Steady-state driving force for edge delamination

Premises and conventions

A film of thickness h lies on a homogeneous, isotropic, linear elastic substrate that fills the half-space z < 0. The film occupies 0 < z < h and −L < x < L, and it is unbounded along y. An interface crack of length a runs inward from each edge, with a straight front parallel to y. The film remains bonded over |x| < b, where b = L − a. By symmetry it is enough to treat the half x > 0. The elastic energy Π of that half, film and substrate together, is counted per unit length of front.

The film is homogeneous, isotropic and linear elastic, with Young's modulus E and Poisson's ratio ν, where 0 < ν < 1/2. Strains are small, the temperature is uniform and no external load acts. The top surface, the edges and the crack faces carry no traction. Tension is positive. The symbols ε_x and ε_y denote elastic strains, measured from the stress-free state of the film.

Where the film carries no shear stress and σ_z = 0, Hooke's law and the elastic energy per unit volume are

ε_x = (σ_x − νσ_y)/E,   ε_y = (σ_y − νσ_x)/E,   (1)

w = (σ_x ε_x + σ_y ε_y)/2 = (σ_x² + σ_y² − 2νσ_x σ_y)/(2E).   (2)

The biaxial modulus is M = E/(1 − ν), and the plane-strain modulus is Ē = E/(1 − ν²). The driving force, or energy release rate, is the energy released per unit of new crack area at fixed temperature:

G = −dΠ/da.   (3)

Problem 1. The bonded film

Film and substrate have constant linear expansion coefficients α_f and α_s, with α_f > α_s. The film is free of stress at the temperature T₀, and the pair is cooled to T. For a part of the bonded film far from the crack fronts, find (a) the elastic strain, (b) the stress and (c) the stored energy per unit area.

Solution

(a) Put Δα = α_f − α_s and ΔT = T₀ − T. Far from the fronts the half-space keeps its free thermal strain −α_s ΔT, and the bond imposes this total strain on the film in both in-plane directions. The total strain of the film is the sum of its thermal strain −α_f ΔT and its elastic strain. Hence ε_x = ε_y = ε_m, with the mismatch strain

ε_m = Δα ΔT.   (4)

It is positive, so the film is stretched.

(b) The state is uniform and the top surface is free, so σ_z and the shear stresses vanish through the thickness. Equation (1) with equal strains gives equal stresses, σ_x = σ_y = σ, and ε_m = (1 − ν)σ/E. The equi-biaxial stress is therefore

σ = Mε_m.   (5)

(c) Equation (2) gives the energy density of the bonded film, w_b = (2σ² − 2νσ²)/(2E) = (1 − ν)σ²/E. The full biaxial strain energy per unit area is

U = h w_b = (1 − ν)σ²h/E = Mε_m²h.   (6)

Equations (5) and (6) use the value of ε_m and not its origin, so they hold for any uniform equi-biaxial mismatch.

Problem 2. The detached strip

(a) Find the strain ε_y behind the crack front. (b) Express σ_y, ε_x and w through σ_x for a film element with that strain and with σ_z = 0. (c) Find the state of the detached strip far behind the front, for a ≫ h.

Solution

(a) Neither the geometry nor the mismatch varies along y, and the film is joined to the substrate along its whole unbounded length. Both solids are isotropic, so each plane normal to y is a mirror plane. The displacements caused by the edge and the crack therefore lie in the x–z plane and do not depend on y. They form a plane-strain field, which adds nothing to the strain along the front. In the detached strip, as in the bonded film,

ε_y = ε_m = (1 − ν)σ/E.

(b) The second of equations (1) gives σ_y = Eε_m + νσ_x. Inserting this into the first gives ε_x, so that

σ_y = (1 − ν)σ + νσ_x,   ε_x = σ_x/Ē − νε_m.   (7)

To find the energy, complete the square in equation (2):

σ_x² + σ_y² − 2νσ_x σ_y = (σ_y − νσ_x)² + (1 − ν²)σ_x².

By equation (7) the first bracket on the right equals (1 − ν)σ, whatever the value of σ_x. Thus

w = w_d + σ_x²/(2Ē),   with w_d = (1 − ν)²σ²/(2E).   (8)

The energy density is a constant part, fixed by the constraint along y, plus a part that vanishes with σ_x.

(c) The strip has a free end and two free faces, so the resultant force and bending moment in the x–z plane vanish on each section x = constant. The uniform state σ_x = σ_z = 0 meets these conditions. By Saint-Venant's principle the self-equilibrated disturbance from the front dies away along the strip, which leaves this uniform state at distances large compared with h. Equations (7) and (8) give

σ_x = 0,   σ_y = (1 − ν)σ,   ε_x = −νε_m,   w = w_d.

On detaching, the film changes its strain along x by −(1 + ν)ε_m = −σ/Ē. It stays in tension along the front.

Problem 3. The steady-state driving force

In the steady state the disturbance around the front moves with the front without change of form. This is the limit in which a and b are both large compared with h and with the distance over which the film passes its load to the substrate.

(a) Find the steady-state driving force G_ss from an energy balance. (b) Obtain it again from the work needed to restore the detached film. (c) Compare it with U and account for the difference.

Solution

(a) Assign the density w_d to the whole detached length a and the density w_b to the whole bonded length L − a. Collect the rest in a term Π_c, which contains the energy of the substrate and the departure of the film energy from the two uniform values:

Π = h w_d a + h w_b (L − a) + Π_c.   (9)

The term Π_c belongs to the disturbance around the front. In the steady state an advance of the crack shifts that disturbance without changing it, so dΠ_c/da = 0. The net effect of an advance δa is to replace a length δa of bonded film by the same length of detached film. Equation (3) gives

G_ss = h(w_b − w_d) = (σ²h/(2E)) [2(1 − ν) − (1 − ν)²].

The square bracket equals (1 − ν)(1 + ν). Hence

G_ss = (1 − ν²)σ²h/(2E) = σ²h/(2Ē).   (10)

The result contains neither the crack length nor the elastic constants of the substrate. It rests on a uniform equi-biaxial stress in a linear elastic film, an isotropic half-space as substrate, a long straight front, traction-free crack faces and the steady-state limit.

(b) Take an element of the detached strip and pull it along x, at fixed ε_y, until σ_x has risen from 0 to σ. By equation (7), σ_y rises at the same time from (1 − ν)σ to σ, so the element returns to the bonded state. The stress σ_y does no work, because ε_y does not change. Since dε_x = dσ_x/Ē, the work per unit area is

h ∫ σ_x dε_x = (h/Ē) ∫ σ_x dσ_x = σ²h/(2Ē),

where σ_x runs from 0 to σ. The process is reversible, so this is also the energy given up on detaching, in agreement with equation (10).

(c) Dividing equation (10) by equation (6) gives

G_ss/U = (1 − ν²)/(2(1 − ν)) = (1 + ν)/2.   (11)

For 0 < ν < 1/2 this fraction lies between 1/2 and 3/4. The remainder is

U − G_ss = h w_d = (1 − ν)U/2.

It stays in the strip as the energy of the uniaxial stress (1 − ν)σ along the front, which the advance of a straight crack does not relax.

Problem 4. A model with a finite bonded length

Take the substrate as rigid and the film as a membrane, with a displacement u(x) along x and stresses that are uniform through the thickness. The displacement is measured from the uniform state of Problem 1. Over the bonded part, a layer of shear springs exerts the traction −ku on the film and stores the energy ku²/2 per unit area, with k a positive constant.

(a) Find u and σ_x for 0 < x < b. (b) Find Π and G. (c) Show that G tends to G_ss, and find the bonded length at which G is the fraction 0.99 of G_ss.

Solution

(a) The elastic strain is ε_x = ε_m + du/dx. Equation (7), with Ē(1 + ν)ε_m = σ, gives σ_x = σ + Ē du/dx. The force balance on a slice of film is h dσ_x/dx = ku, so

d²u/dx² = u/ℓ²,   with ℓ = √(Ēh/k).   (12)

Symmetry requires u = 0 at x = 0. The detached strip transmits no force, so σ_x = 0 at x = b. The solution that meets both conditions is

u = −(σℓ/Ē) sinh(x/ℓ)/cosh(b/ℓ),
σ_x = σ [1 − cosh(x/ℓ)/cosh(b/ℓ)].   (13)

For b ≫ ℓ the stress recovers from zero at the front as σ[1 − exp(−(b − x)/ℓ)]. The length ℓ is thus the distance over which the load is transferred in this model.

(b) By equation (8), the part w_d of the energy density contributes h w_d L, whatever the crack length. The rest of the energy lies in the bonded part, with the value hσ_x²/(2Ē) + ku²/2 per unit area. Insert equation (13), use k = Ēh/ℓ² and write C = cosh(b/ℓ). This energy per unit area becomes

G_ss [(1 − cosh(x/ℓ)/C)² + sinh²(x/ℓ)/C²] = G_ss [1 − 2cosh(x/ℓ)/C + cosh(2x/ℓ)/C²].

The integrals of the three terms from 0 to b are b, −2ℓ tanh(b/ℓ) and ℓ tanh(b/ℓ). Therefore

Π = h w_d L + G_ss [b − ℓ tanh(b/ℓ)].   (14)

Since b = L − a, equation (3) reads G = dΠ/db, and

G = G_ss [1 − 1/cosh²(b/ℓ)] = G_ss tanh²(b/ℓ).   (15)

Equation (13) shows that this equals ku²/2 at x = b, the energy per unit area held by the springs that are about to break.

(c) As b/ℓ grows, tanh(b/ℓ) tends to 1 and G tends to G_ss from below, for any value of k. Comparing equations (14) and (9) identifies Π_c = −G_ss ℓ tanh(b/ℓ). This term tends to the constant −G_ss ℓ, so the model has the steady state used in Problem 3. The required fraction is reached at

b/ℓ = artanh(√0.99) = 2.99.

The spring stiffness sets the bonded length needed for the steady state, while the steady-state value is set by the film.

Problem 5. Critical thickness, stress and cooling

Adopt the Griffith criterion: the crack advances when G reaches the interface toughness Γ. Here Γ is the work of separation per unit area for the mixture of opening and sliding at this front, and it is taken as a constant.

(a) Find the critical thickness at a given stress and the critical stress at a given thickness. (b) Find the critical cooling. (c) Find where a crack with G_ss > Γ stops in the model of Problem 4.

Solution

(a) Setting G_ss = Γ in equation (10) and solving for h or for σ gives

h_c = 2ĒΓ/σ²,   σ_c = √(2ĒΓ/h).   (16)

At a given stress G_ss/Γ = h/h_c. A long crack does not advance in a film thinner than h_c. In a thicker film it advances and keeps advancing as long as the steady state holds, since G_ss does not depend on a. Halving the stress multiplies the critical thickness by four.

(b) Equations (6) and (11) express the driving force through the mismatch strain:

G_ss = (1 + ν)Mε_m²h/2.   (17)

With equation (4), the condition G_ss = Γ is met at the cooling

ΔT_c = (1/Δα) √(2Γ/((1 + ν)Mh)).   (18)

(c) As the crack advances, b shrinks and G falls according to equation (15). In quasi-static growth the crack stops where G = Γ, at the bonded half-width

b = ℓ artanh(√(Γ/G_ss)).

Problem 6. A film of cubic grains

The film consists of randomly oriented cubic grains, much smaller than h, with the crystal constants C₁₁, C₁₂ and C₄₄. It is isotropic on the scale of h, with bulk modulus B and shear modulus μ.

(a) Find B and bounds on μ. (b) Write G_ss at a given mismatch strain in terms of B and μ, and show that bounds on μ give bounds on G_ss.

Solution

(a) Under hydrostatic pressure each cubic grain contracts equally in all directions, by the same amount whatever its orientation. The grains remain compatible, and the aggregate has the bulk modulus of the crystal:

B = (C₁₁ + 2C₁₂)/3.

Traceless strains form a space of five dimensions. In the cube axes, two independent traceless strains are diagonal, and for them the stress is 2C′ times the strain, with C′ = (C₁₁ − C₁₂)/2. The other three are off-diagonal, and for them the stress is 2C₄₄ times the tensor strain. On this space the stiffness therefore has the trace 4C′ + 6C₄₄.

A rotation does not change the trace. The average of the stiffness over all orientations is isotropic, so it has a single eigenvalue, 2μ_V, five times over. Equating the traces gives μ_V, and the same argument applied to the compliance gives μ_R:

μ_V = (2C′ + 3C₄₄)/5,   1/μ_R = (2/C′ + 3/C₄₄)/5.   (19)

By the Voigt–Reuss bounds for a statistically isotropic aggregate of perfectly bonded linear elastic grains, μ_R ≤ μ ≤ μ_V.

(b) The constants of an isotropic solid are related by

E = 9Bμ/(3B + μ),   ν = (3B − 2μ)/(2(3B + μ)).   (20)

It follows that 1 + ν = 9B/(2(3B + μ)) and M = 18Bμ/(3B + 4μ). Equation (17) becomes

G_ss = 81B²μ ε_m²h / [2(3B + μ)(3B + 4μ)].   (21)

At fixed B, ε_m and h its logarithmic derivative is

d(ln G_ss)/dμ = 1/μ − 1/(3B + μ) − 4/(3B + 4μ) = (9B² − 4μ²)/[μ(3B + μ)(3B + 4μ)].

This is positive for μ < 3B/2, which is the condition ν > 0. Provided that μ_V < 3B/2, equation (21) evaluated at μ_R and at μ_V gives a lower and an upper bound on G_ss.

Problem 7. Electroplated copper on a glass panel: the stress

Model the plated copper as the aggregate of Problem 6, assumed to remain linear elastic and to have the constants of the bulk crystal. The compiled room-temperature values listed by Blaschke are C₁₁ = 168.3 GPa, C₁₂ = 121.2 GPa and C₄₄ = 75.7 GPa. The compiled expansion coefficient at 293 K, from Kaye and Laby Online (NPL), is α_f = 16.5 ppm/K. It is assumed to be constant over the temperature range used.

Model the panel as a half-space with an assumed expansion coefficient α_s = 3 ppm/K. The film is assumed to be free of stress at T₀ = 393 K and is cooled to T = 293 K. For its shear modulus assume the arithmetic mean of the two bounds. The results here and in Problem 8 are those of this model.

Find (a) the elastic constants of the film and (b) the stresses in the bonded film and in the detached strip.

Solution

(a) The crystal constants give B = 136.9 GPa and C′ = 23.55 GPa. Equation (19) gives

μ_R = 40.1 GPa,   μ_V = 54.8 GPa,

and their mean is μ = 47.5 GPa. The upper bound is below 3B/2, so the bounds of Problem 6(b) apply. From equation (20) and the definitions of the two moduli,

E = 128 GPa,   ν = 0.345,   M = 195 GPa,   Ē = 145 GPa.

(b) The cooling is ΔT = 100 K, and equation (4) gives ε_m = 0.135 %. By equation (5) the bonded film carries the equi-biaxial tension

σ = 263 MPa,

whatever its thickness. In the detached strip the stress normal to the front is zero, and the stress along the front is (1 − ν)σ = 172 MPa.

Problem 8. Electroplated copper on a glass panel: delamination

The film of Problem 7 is plated to a thickness of 5 µm, 10 µm or 20 µm. It has a long straight edge crack in the steady state, and the interface has an assumed toughness Γ = 3 J/m².

(a) Find U and G_ss for each thickness, and decide whether the crack advances. (b) Find the critical thickness. (c) Determine whether the decisions depend on the value chosen for μ between its bounds. (d) Find the stress and the cooling at which the crack in the thickest film begins to advance.

Solution

(a) By equation (11) the crack releases the fraction (1 + ν)/2 = 0.672 of the stored energy. Equations (6) and (10) give the following values.

h = 5 µm:   U = 1.78 J/m²,   G_ss = 1.19 J/m²,   G_ss/Γ = 0.398
h = 10 µm:   U = 3.55 J/m²,   G_ss = 2.39 J/m²,   G_ss/Γ = 0.796
h = 20 µm:   U = 7.10 J/m²,   G_ss = 4.77 J/m²,   G_ss/Γ = 1.59

The crack stays at rest in the two thinner films and advances in the thickest. The film of 10 µm stores more energy per unit area than Γ. Its crack nevertheless does not advance, because 1.16 J/m² of that energy would remain in the detached strip.

(b) Equation (16) gives

h_c = 2ĒΓ/σ² = 12.6 µm.

(c) At the given mismatch strain, equation (21) places G_ss between 2.16 and 2.59 J/m² for h = 10 µm. The upper bound is below Γ, and the driving force in the thinnest film is smaller still. For h = 20 µm, G_ss lies between 4.31 and 5.17 J/m², and the lower bound is above Γ. The three decisions therefore hold for each μ between the bounds. Since h_c = hΓ/G_ss, the critical thickness lies between 11.6 and 13.9 µm.

The plot below shows G_ss and U against the thickness of the copper film at the fixed cooling ΔT = 100 K. The driving force for the mean shear modulus reaches Γ = 3 J/m² at h_c = 12.6 µm, and its upper and lower bounds reach Γ at the two ends of the range just found. The stored energy U passes Γ in a thinner film, but only the fraction 0.672 of it drives the crack.

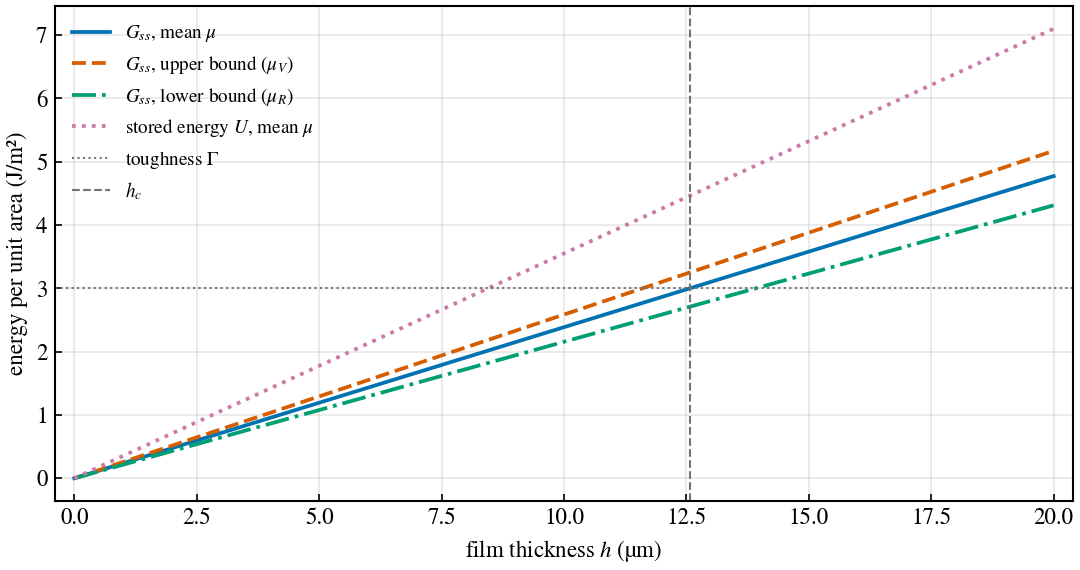

(d) With the mean shear modulus and h = 20 µm, equations (16) and (18) give

σ_c = 208 MPa,   ΔT_c = 79.3 K.

In this model the edge crack in the thickest copper film begins to advance when the panel has cooled to T₀ − ΔT_c = 314 K. To keep it at rest down to 293 K, the interface toughness must exceed 4.77 J/m², or the copper thickness must be reduced below 12.6 µm.